Dear Ines,

Two short series of electrode potentials fix the pH at which cuprous oxide gains a stability field in copper plating drag-out. The readings below were made up for this exercise and rounded as data are, so the constants inferred from them belong to the exercise and are no compiled values for copper. All potentials refer to the standard hydrogen electrode, and both series were taken at 298 K.

In series A a bare copper electrode stands in the drag-out, whose $\mathrm{Cu^{2+}}$ activity is $a=0.01$. In series B a copper electrode carrying $\mathrm{Cu_2O}$ stands in oxygen-free buffers to which no copper salt was added.

\begin{center}
\begin{tabular}{lcc}
Series & pH & $E$ / mV \\ \hline
A & $1.0$ & $281$ \\
A & $1.5$ & $280$ \\
A & $2.0$ & $282$ \\
A & $2.5$ & $281$ \\ \hline
B & $5.02$ & $172$ \\
B & $6.01$ & $112$ \\
B & $6.98$ & $56$ \\
B & $8.03$ & $-8$ \\
B & $9.01$ & $-64$
\end{tabular}
\end{center}

Three quantities are wanted: the standard potential $E_1$ of $\mathrm{Cu_2O/Cu}$, the standard potential $E_2$ of $\mathrm{Cu^{2+}/Cu}$, and the onset pH of the oxide field, written $\mathrm{pH}^*$. Each needs an error bar.

\textbf{The model.} I compare three states of copper: the metal, $\mathrm{Cu^{2+}}$ and $\mathrm{Cu_2O}$. Water and the two solids have activity one, solute activities are relative to 1 mol/kg, $\log$ has base ten, and $\mathrm{pH}=-\log a_{\mathrm{H^+}}$. Both electrodes are taken to be at equilibrium. With half-reactions written as reductions,
\begin{equation}
\mathrm{Cu^{2+}+2e^-\rightleftharpoons Cu},\qquad
E=E_2+\frac{s}{2}\log a,
\label{eq:metal}
\end{equation}
\begin{equation}
\mathrm{Cu_2O+2H^++2e^-\rightleftharpoons 2Cu+H_2O},\qquad
E=E_1-s\,\mathrm{pH},
\label{eq:oxide}
\end{equation}
where the Nernst equation gives
\begin{equation}
s=\frac{RT\ln 10}{F}.
\end{equation}
At your temperature $s$ is 59.13 mV. Series A follows the first line and series B the second. In series B the $\mathrm{Cu^{2+}}$ activity adjusts itself until both equations hold, so it is no parameter of that series.

The upper edge of the oxide field comes from a third reaction. Twice the first reaction minus the second is
\begin{equation}
\mathrm{2Cu^{2+}+H_2O+2e^-\rightleftharpoons Cu_2O+2H^+}.
\end{equation}
Standard Gibbs energies add, and each equals $-nFE^\circ$ for $n$ electrons. Hence $-2FE_3=-4FE_2+2FE_1$, or $E_3=2E_2-E_1$, and the line is
\begin{equation}
E=2E_2-E_1+s\,(\mathrm{pH}+\log a).
\label{eq:upper}
\end{equation}
A potential above an equilibrium line favours the oxidised side. Cuprous oxide therefore beats the metal above line (\ref{eq:oxide}) and beats $\mathrm{Cu^{2+}}$ below line (\ref{eq:upper}). The distance from the lower edge to the upper one is
\begin{equation}
W=2(E_2-E_1)+2s\,\mathrm{pH}+s\log a=2s\,(\mathrm{pH}-\mathrm{pH}^*),
\label{eq:width}
\end{equation}
with
\begin{equation}
\mathrm{pH}^*=\frac{E_1-E_2}{s}-\frac12\log a .
\label{eq:onset}
\end{equation}
This is also the pH at which lines (\ref{eq:metal}) and (\ref{eq:oxide}) cross, so all three lines meet in one point. Below $\mathrm{pH}^*$ the width is negative: no potential satisfies both conditions, and the oxide has no field. Above it the field opens as a wedge, by $2s$ per unit of pH.

\textbf{The inversion.} Let $\bar E_A$ be the mean of the $n_A=4$ potentials of series A, and let $\bar E_B$ and $\bar p$ be the mean potential and mean pH of the $n_B=5$ points of series B. The slope of line (\ref{eq:oxide}) is known from the temperature, which leaves one constant to fit in each series. With equal variances within a series, least squares gives the means
\begin{equation}
E_1=\bar E_B+s\,\bar p,\qquad
E_2=\bar E_A-\frac{s}{2}\log a .
\label{eq:fit}
\end{equation}
The data have $\bar E_A$ = 281.0 mV, $\bar E_B$ = 53.6 mV and $\bar p$ = 7.01. They yield $E_1$ = 0.468 V and $E_2$ = 0.340 V. Putting (\ref{eq:fit}) into (\ref{eq:onset}) gives
\begin{equation}
\mathrm{pH}^*=\bar p+\frac{\bar E_B-\bar E_A}{s}.
\label{eq:direct}
\end{equation}
The activity has cancelled. The drag-out electrode itself reports the height of the horizontal line, and its crossing with the oxide line is the onset for that same liquid. The result is $\mathrm{pH}^*$ = 3.16. All pH values of series A lie below it, in agreement with the use of line (\ref{eq:metal}) there.

The three equilibrium lines meet at $\mathrm{pH}^*$ = 3.16, and to the right of this point the $\mathrm{Cu_2O}$ field opens as a wedge between the falling line and the rising one. The figure plots potential against pH at 298 K, with the lines drawn from the fitted $E_1$ and $E_2$ and the readings of both series as points. The two lines that involve $\mathrm{Cu^{2+}}$ are drawn for the drag-out activity $a=0.01$.

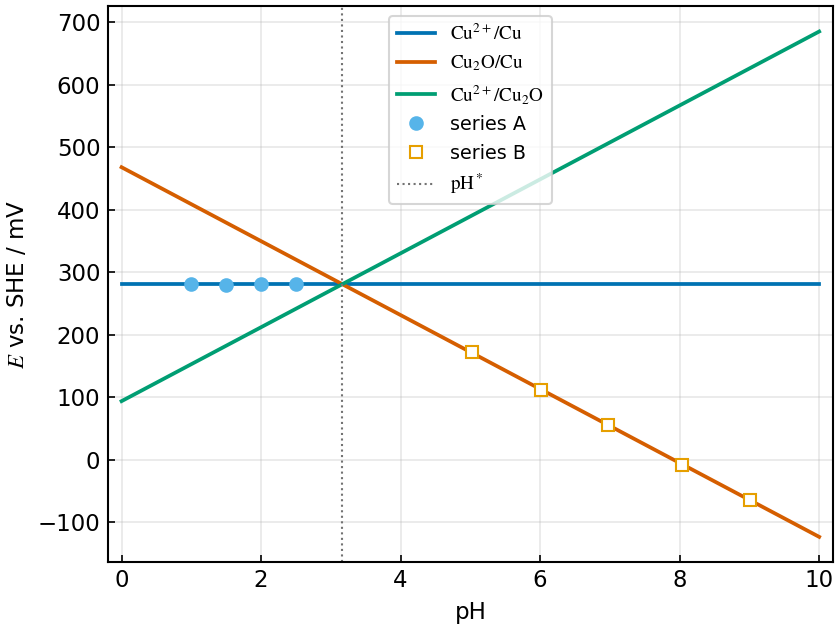

Series B can also test its own slope. An unconstrained straight line through the five points has the slope
\begin{equation}
m=\frac{\sum_i(p_i-\bar p)E_i}{\sum_i(p_i-\bar p)^2},
\end{equation}
which comes to -59.2 mV per unit of pH. The model requires $-s$. Whether the difference matters depends on the errors, which come next.

\textbf{How the errors carry through.} Write each potential reading as its true value plus $r+e_i$, and each pH reading as its true value plus $b+d_i$. The offset $r$ of the reference electrode, liquid junction included, is taken as common to both series, and $b$ is the calibration offset of the pH meter. The $e_i$ and $d_i$ are independent from reading to reading and include rounding. The temperature used in the analysis is off by $\delta T$, and the assigned $\log a$ by $\delta\log a$. All these errors are independent of one another and have mean zero. Their standard deviations are part of the exercise:

\begin{center}
\begin{tabular}{lll}
Error & Symbol & Standard deviation \\ \hline
single potential & $\sigma_E$ & 1 mV \\
single pH & $\sigma_p$ & 0.02 \\
reference offset & $u_r$ & 3 mV \\
pH calibration & $u_b$ & 0.03 \\
temperature & $u_T$ & 1 K \\
activity, relative & $u_a/a$ & 10 \%
\end{tabular}
\end{center}

The last entry means $u_{\log a}=(u_a/a)/\ln 10$. Since $s$ is proportional to $T$, (\ref{eq:fit}) gives to first order
\begin{equation}
\delta E_1=r+\bar e_B+s(b+\bar d)+s\,\bar p\,\frac{\delta T}{T},
\end{equation}
\begin{equation}
\delta E_2=r+\bar e_A-\frac{s}{2}\,\delta\log a-\frac{s}{2}\log a\,\frac{\delta T}{T}.
\end{equation}
Here bars denote means over a series. The independent terms add in squares:
\begin{equation}
u_1^2=u_r^2+\frac{\sigma_E^2+s^2\sigma_p^2}{n_B}+s^2u_b^2+\left(s\bar p\,\frac{u_T}{T}\right)^2,
\end{equation}
\begin{equation}
u_2^2=u_r^2+\frac{\sigma_E^2}{n_A}+\frac{s^2}{4}u_{\log a}^2+\left(\frac{s\log a}{2}\,\frac{u_T}{T}\right)^2.
\end{equation}
The standard errors are $u_1$ = 3.8 mV for $E_1$ and $u_2$ = 3.3 mV for $E_2$.

These two errors are not independent, because $r$ and $\delta T$ occur in both. For the onset I therefore start again from (\ref{eq:direct}). The derivative of its last term with respect to $T$ is $-(\bar E_B-\bar E_A)/(sT)$, which equals $(\bar p-\mathrm{pH}^*)/T$. Thus
\begin{equation}
\delta\mathrm{pH}^*=b+\bar d+\frac{\bar e_B-\bar e_A}{s}+(\bar p-\mathrm{pH}^*)\frac{\delta T}{T},
\label{eq:deltaonset}
\end{equation}
and
\begin{equation}
u_*^2=u_b^2+\frac{\sigma_p^2}{n_B}+\frac{\sigma_E^2}{s^2}\left(\frac1{n_A}+\frac1{n_B}\right)+\left[(\bar p-\mathrm{pH}^*)\frac{u_T}{T}\right]^2 .
\label{eq:uonset}
\end{equation}
The reference offset has dropped out, and so has the activity error. The numbers give
\begin{equation}
\mathrm{pH}^*=3.164\pm 0.036
\end{equation}
as value and standard error. If $E_1$ and $E_2$ were treated as independent, with $s$ and $a$ held fixed in (\ref{eq:onset}), the error would come out as $\sqrt{u_1^2+u_2^2}/s$ = 0.085, more than twice as large. So please keep the raw means beside the two standard potentials in your notebook.

The calibration term $u_b^2$ exceeds all the other terms of (\ref{eq:uonset}) together. More readings at the same mean pH shrink the terms with $n_A$ and $n_B$, but the error cannot fall below 0.033, the part due to calibration and temperature. A better buffer calibration is the first improvement to make.

Now the slope. A random error $d_i$ in pH acts on line (\ref{eq:oxide}) like a potential error $s\,d_i$. To first order the standard error of $m$ is therefore
\begin{equation}
u_m=\sqrt{\frac{\sigma_E^2+s^2\sigma_p^2}{\sum_i(p_i-\bar p)^2}},
\end{equation}
or 0.49 mV per unit of pH. The fitted slope differs from $-s$ by less than this, so the series is consistent with one proton per electron.

You could also extrapolate with the fitted slope instead of $-s$. The crossing would then lie at $\bar p+(\bar E_A-\bar E_B)/m$. Its derivative with respect to $m$, taken at $m=-s$, has the magnitude $(\bar p-\mathrm{pH}^*)/s$. The temperature term in (\ref{eq:deltaonset}) disappears, and a slope term of standard deviation $(\bar p-\mathrm{pH}^*)u_m/s$ = 0.032 takes its place. The temperature term it replaces is 0.013, which is smaller. With these data the fixed slope is the better choice.

\textbf{What it means for the rinse.} Suppose the drag-out is diluted in a rinse kept at the same temperature and at a reading $p_r$ = 4.5 on the same pH meter. Before dilution this pH lies above the onset, and by (\ref{eq:width}) the oxide field is 158 mV wide. Let dilution lower the $\mathrm{Cu^{2+}}$ activity from $a$ to $a/f$. By (\ref{eq:onset}) the onset rises by $\frac12\log f$, and it reaches the rinse pH when
\begin{equation}
\log f=2\,(p_r-\mathrm{pH}^*).
\label{eq:dilution}
\end{equation}
This gives $f$ = 470. Further dilution at that pH leaves $\mathrm{Cu_2O}$ without a field.

The calibration offset $b$ enters $p_r$ and $\mathrm{pH}^*$ alike and cancels in (\ref{eq:dilution}). The random error of the single rinse reading remains, so that
\begin{equation}
u_{\log f}^2=4\left(u_*^2-u_b^2+\sigma_p^2\right).
\end{equation}
The relative standard error of $f$ is $\ln 10\;u_{\log f}$, to first order 13 \%. The factor $f$ needs no value of $a$ either. The activity left in the rinse at that point, $a/f$, does need one, and it takes on the relative error of $a$ in addition.

Yours,

Henrik